Dear colleague,

The worst-case substrate resistivity for your 200 µm spiral at 5 GHz comes from a circuit of three elements, and that circuit assumes that the substrate surface under the metal sits at a single potential. Here I drop this assumption, derive the first correction and evaluate it. In the model specified below, the correction lowers the worst-case resistivity by 7.6 % and changes the height of the loss peak by less than one percent.

## The circuit result

Take the time dependence $e^{i\omega t}$ and let $V$ be the peak amplitude of the metal's potential. A shunt admittance $Y$ then dissipates the mean power $G|V|^2/2$, with $G=\mathrm{Re}\,Y$. In the circuit, the oxide capacitance $C_{ox}$ is in series with the substrate admittance $Y_s=1/R+i\omega C_s$, so that

$$Y_0=\frac{i\omega C_{ox}}{1+z},\qquad z=\frac{i\omega C_{ox}}{Y_s},\qquad G_0=\frac{\omega^2C_{ox}^2R}{1+\omega^2R^2(C_{ox}+C_s)^2}.\tag{1}$$

With $y=\omega R(C_{ox}+C_s)$, the conductance is proportional to $y/(1+y^2)$, which is largest at $y=1$. At fixed frequency and capacitances the worst case is therefore

$$R_0=\frac{1}{\omega(C_{ox}+C_s)},\qquad G_{0,\max}=\frac{\omega C_{ox}^2}{2(C_{ox}+C_s)}.\tag{2}$$

To turn $R_0$ into a resistivity we need a geometry. I keep the following premises throughout, and they set the range of validity of everything that follows.

1. The winding is represented by a solid conducting disc of radius $a$, all of it at the potential $V$.
2. The oxide is lossless, with thickness $t$ and permittivity $\varepsilon_{ox}$, and its field is vertical. Hence $C_{ox}=\pi a^2\varepsilon_{ox}/t$.
3. The substrate is a uniform half-space, grounded at infinity, with real resistivity $\rho$ and permittivity $\varepsilon_s$ right up to its surface. Its complex conductivity is $\kappa=1/\rho+i\omega\varepsilon_s$.
4. No conduction or displacement current crosses the substrate surface outside the disc.
5. The fields are electroquasistatic, so $G$ contains no loss from magnetically induced currents.

## Where the assumption enters

Let $u(\mathbf r)$ be the potential of the substrate surface and $j(\mathbf r)$ the current density entering it. A point current $I$ fed into a half-space produces the potential $I/(2\pi\kappa d)$ at a distance $d$. Superposition in the substrate and the local capacitor law in the oxide give

$$u(\mathbf r)=\frac{1}{2\pi\kappa}\int_{\rm disc}\frac{j(\mathbf r')\,d^2r'}{|\mathbf r-\mathbf r'|},\qquad j(\mathbf r)=\frac{i\omega C_{ox}}{\pi a^2}\,[V-u(\mathbf r)].\tag{3}$$

Write $\langle\cdot\rangle$ for the area average over the disc. Averaging the second equation gives the total current $I=i\omega C_{ox}(V-\langle u\rangle)$, which is the oxide element of the circuit. To obtain the substrate element we must relate $\langle u\rangle$ to $I$, and that requires the shape of $j$.

The assumption enters at this step. If $u$ is constant under the disc, the first equation is the classical problem of the equipotential disc, whose solution is

$$j=\frac{I}{2\pi a\sqrt{a^2-r^2}},\qquad u=\frac{I}{4a\kappa}.$$

Thus $Y_s=4a\kappa$, or

$$R=\frac{\rho}{4a},\qquad C_s=4a\varepsilon_s,\tag{4}$$

and the worst-case resistivity is $\rho_0=4aR_0$. From here on, (4) serves as the definition of $R$ and $C_s$.

The assumption conflicts with (3). A constant $u$ needs a current density that diverges at the rim, whereas a constant $u$ beneath a uniform oxide draws a uniform current density. For a nonzero current, the surface potential must therefore vary across the disc.

## Letting the surface potential vary

Define a dimensionless operator on functions over the disc,

$$(Kf)(\mathbf r)=\frac{2}{\pi^2a}\int_{\rm disc}\frac{f(\mathbf r')\,d^2r'}{|\mathbf r-\mathbf r'|}.$$

The first equation of (3) becomes $u=(\pi a^2/Y_s)Kj$. Inserting it into the second gives $(1+zK)j=i\omega C_{ox}V/(\pi a^2)$, and integrating $j$ over the disc gives

$$Y=i\omega C_{ox}\,\big\langle(1+zK)^{-1}\mathbf 1\big\rangle,$$

where $\mathbf 1$ is the function equal to one on the disc.

The kernel of $K$ is symmetric and has an integrable singularity. Moreover $\langle fKf\rangle$ is proportional to the electrostatic energy of a charge sheet $f$, and so is positive. By the spectral theorem, $K$ has eigenvalues $\lambda_n>0$ and a complete orthogonal set of real eigenfunctions $\phi_n$, which I normalise by $\langle\phi_n^2\rangle=1$. The weights $w_n=\langle\phi_n\rangle^2$ sum to one by Parseval's identity, and

$$Y=i\omega C_{ox}\sum_n\frac{w_n}{1+z\lambda_n}.$$

Each term is the circuit (1), with $R$ replaced by $\lambda_nR$ and $C_s$ by $C_s/\lambda_n$, multiplied by $w_n$. Taking real parts,

$$G=\omega^2C_{ox}^2R\sum_n\frac{w_n\lambda_n}{1+\omega^2R^2(\lambda_nC_{ox}+C_s)^2}.\tag{5}$$

The disc thus behaves as many such circuits in parallel, each peaking at its own resistivity. The equipotential assumption amounts to putting the whole weight at $\lambda=1$.

## The first correction

I expand (5) in the spread of the eigenvalues. This needs two moments of the weights, and both follow from the function $K\mathbf 1$, the potential profile produced by a uniform current.

Use polar coordinates centred on the point of observation. The area element cancels the inverse distance, and the radial integral leaves the distance to the rim. Two opposite directions add up to a chord of length $2\sqrt{a^2-r^2\sin^2\varphi}$. With $x=r^2/a^2$, the angular integral gives

$$K\mathbf 1=\frac{8}{\pi^2}E(x),\qquad E(x)=\int_0^{\pi/2}\sqrt{1-x\sin^2\varphi}\;d\varphi .$$

This profile is a dome, whose value at the rim is $2/\pi$ of its value at the centre. The required integrals of the complete elliptic integral $E$ are

$$\int_0^1E\,dx=\frac43,\qquad\int_0^1E^2\,dx=\frac{6+7\zeta(3)}{8},$$

where $\zeta$ is the Riemann zeta function. An area average is an integral over $x$ from 0 to 1. Since $\sum_nw_n\lambda_n=\langle K\mathbf 1\rangle$ and $\sum_nw_n\lambda_n^2=\langle(K\mathbf 1)^2\rangle$, we obtain

$$\mu\equiv\sum_nw_n\lambda_n=\frac{32}{3\pi^2},\qquad\bar\lambda\equiv\frac1\mu\sum_nw_n\lambda_n^2=\frac{3\,[6+7\zeta(3)]}{4\pi^2}.\tag{6}$$

Their values are $\mu$ = 1.081 and $\bar\lambda$ = 1.095, independent of the radius, the materials and the frequency.

The numerators in (5) define normalised weights $p_n=w_n\lambda_n/\mu$, and $\bar\lambda$ is the mean eigenvalue under these weights. Put $h(y)=1/(1+y^2)$ and $y_n=\omega R(\lambda_nC_{ox}+C_s)$, so that

$$G=\mu\,\omega^2C_{ox}^2R\sum_np_n\,h(y_n).$$

Now expand $h$ about $\bar y=\omega R(\bar\lambda C_{ox}+C_s)$. The linear term vanishes because $\sum_np_n(\lambda_n-\bar\lambda)=0$. Through first order in the spread, the conductance is therefore

$$G_1=\frac{\mu\,\omega^2C_{ox}^2R}{1+\omega^2R^2(\bar\lambda C_{ox}+C_s)^2}.\tag{7}$$

This is proportional to $\bar y/(1+\bar y^2)$, so its maximum lies at $\bar y=1$:

$$R_1=\frac{1}{\omega(\bar\lambda C_{ox}+C_s)},\qquad G_{1,\max}=\frac{\mu\,\omega C_{ox}^2}{2(\bar\lambda C_{ox}+C_s)}.\tag{8}$$

Introduce the oxide's share of the capacitance, $\beta=C_{ox}/(C_{ox}+C_s)$, and the corrected worst-case resistivity $\rho_1=4aR_1$. Dividing (8) by (2) gives the correction in its final form:

$$\boxed{\;\frac{\rho_1}{\rho_0}=\frac{1}{1+(\bar\lambda-1)\beta},\qquad\frac{G_{1,\max}}{G_{0,\max}}=\frac{\mu}{1+(\bar\lambda-1)\beta}\;}\tag{9}$$

Because $\bar\lambda>1$, the corrected peak lies at a lower resistivity for every $\beta$ between 0 and 1. In the height, the factor $\mu$ competes with the denominator, and the two cancel at $\beta_*=(\mu-1)/(\bar\lambda-1)$, which is 0.847. Neither ratio contains the frequency.

## What the first correction leaves out

The second derivative $h''=(6y^2-2)/(1+y^2)^3$ obeys $|h''|\le2$, since $|6y^2-2|\le2+6y^2\le2(1+y^2)^3$. Taylor's theorem with remainder then gives

$$\frac{|G-G_1|}{G_1}\le v\,(\omega RC_{ox})^2(1+\bar y^2),\qquad v=\sum_np_n(\lambda_n-\bar\lambda)^2.\tag{10}$$

To evaluate the variance $v$, and the sum (5) itself, I write $K$ as a matrix. Axially symmetric functions suffice, because the drive $\mathbf 1$ is axially symmetric. The functions $f_n=\sqrt{2n+1}\,P_n(2x-1)$, with $P_n$ the Legendre polynomials and $n=0,1,2,\dots$, are orthonormal under the area average, and $f_0=\mathbf 1$. Their Hankel transforms follow from

$$\int_0^1P_n(2s^2-1)\,J_0(ks)\,s\,ds=(-1)^n\frac{J_{2n+1}(k)}{k},$$

where $s=r/a$ and the $J_n$ are Bessel functions. The two-dimensional Fourier transform of $1/(2\pi s)$ is $1/k$, so

$$K_{mn}=\frac8\pi(-1)^{m+n}\sqrt{(2m+1)(2n+1)}\int_0^\infty J_{2m+1}(k)\,J_{2n+1}(k)\,\frac{dk}{k^2}.$$

The Weber–Schafheitlin integral reduces this to

$$K_{mn}=\frac{32\sqrt{(2m+1)(2n+1)}}{\pi^2\,[1-4(m-n)^2]\,(2m+2n+1)(2m+2n+3)}.\tag{11}$$

The element $K_{00}$ reproduces $\mu$. The variance is $v=(K^3)_{00}/\mu-\bar\lambda^2$, and twelve basis functions give $v$ = 0.0036.

The weight $w_n$ is the square of the $f_0$ component of the corresponding normalised eigenvector. Diagonalising (11) with six basis functions gives a largest eigenvalue of 1.100, with weight 0.978, and a second of 0.295, with weight 0.017. This concentration of the weight in one mode makes $v$ small.

## The size for your spiral

I take a disc of diameter 200 µm at 5 GHz. The assumed model parameters are an oxide thickness of 4 µm and relative permittivities of 4 for the oxide and 12 for the substrate. The numbers below belong to this model.

The capacitances are $C_{ox}$ = 278 fF and $C_s$ = 42.5 fF, so $\beta$ = 0.867. Equation (2) puts the worst case at $R_0$ = 99.3 Ω. The table compares the three levels of description; its last row comes from maximising (5) numerically with the six modes.

| Description | Worst-case $\rho$ (Ω cm) | Shift (%) | Largest $G$ (mS) | Shift (%) |
|---|---|---|---|---|
| Equipotential surface, (2) | 3.97 | reference | 3.790 | reference |
| First correction, (8) | 3.67 | -7.6 | 3.783 | -0.18 |
| Mode sum, (5) | 3.68 | -7.3 | 3.786 | -0.11 |

The first correction reproduces the shift in resistivity found from the mode sum to within a tenth of that shift. The height hardly moves, because $\beta$ lies close to $\beta_*$. For a thinner oxide this cancellation weakens: in the limit $\beta\to1$, equation (9) lowers the resistivity by 8.7 % and the height by 1.3 %.

At $R=R_1$, the bound (10) limits the error of $G_1$ to 0.46 %. This exceeds the first correction to the height, so the bound leaves the sign of the height change open. The mode sum settles it as a decrease.

The resistivity $\rho$ is varied across the loss peak in the plot, which shows the conductance in the three descriptions for the 200 µm disc at 5 GHz, with the oxide thickness and the permittivities held fixed. The circuit peaks at 3.97 Ω cm, while the first correction and the mode sum peak near 3.7 Ω cm at almost the same height. These two curves nearly coincide below the peak and separate slightly above it, where both fall below the circuit result.

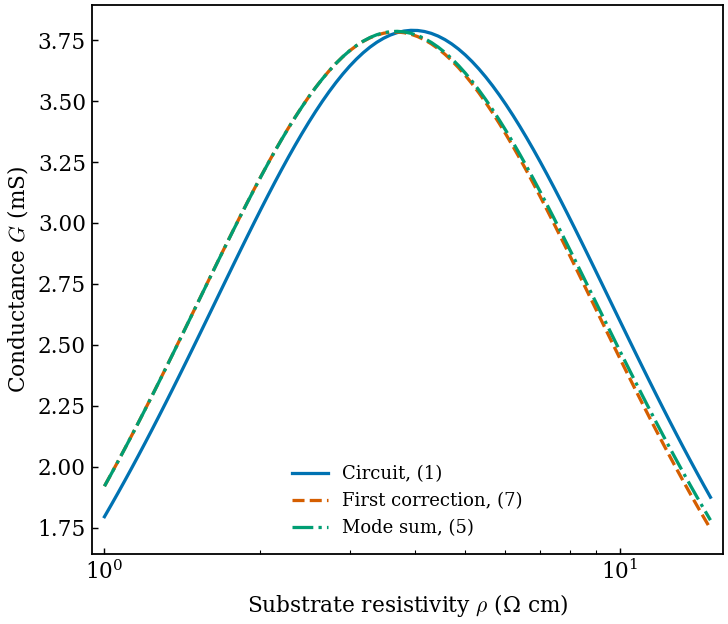

If you compare substrates at fixed resistivities, you sample the flanks of the peak, where the same three descriptions give the following.

| $\rho$ (Ω cm) | $G_0$ (mS) | $G_1/G_0-1$ (%) | $G/G_0-1$ (%) |
|---|---|---|---|
| 0.5 | 0.940 | 7.8 | 7.8 |
| 2 | 3.05 | 4.4 | 4.4 |
| 10 | 2.60 | -5.9 | -4.7 |
| 50 | 0.598 | -7.7 | -4.6 |

Doubling the basis to twelve functions changes $G$ by less than one part in a thousand, both at the peak and at the highest resistivity listed.

In the two rows below the peak, the circuit underestimates the loss. As $\rho\to0$ the bound (10) vanishes and $G/G_0\to\mu$. A resistivity that you extracted from the conductance in this limit, using (1) and (4), would therefore be too high by 8.1 %. In the two rows above the peak, the circuit overestimates the loss and (7) overstates the reduction, so use the mode sum (5) there.

For the worst case of this model, you can keep the circuit's peak conductance of 3.79 mS, which differs from the mode sum by 0.11 %. The resistivity at which the peak occurs moves from 3.97 Ω cm to 3.67 Ω cm in the first correction, and to 3.68 Ω cm when the modes are summed.

With best regards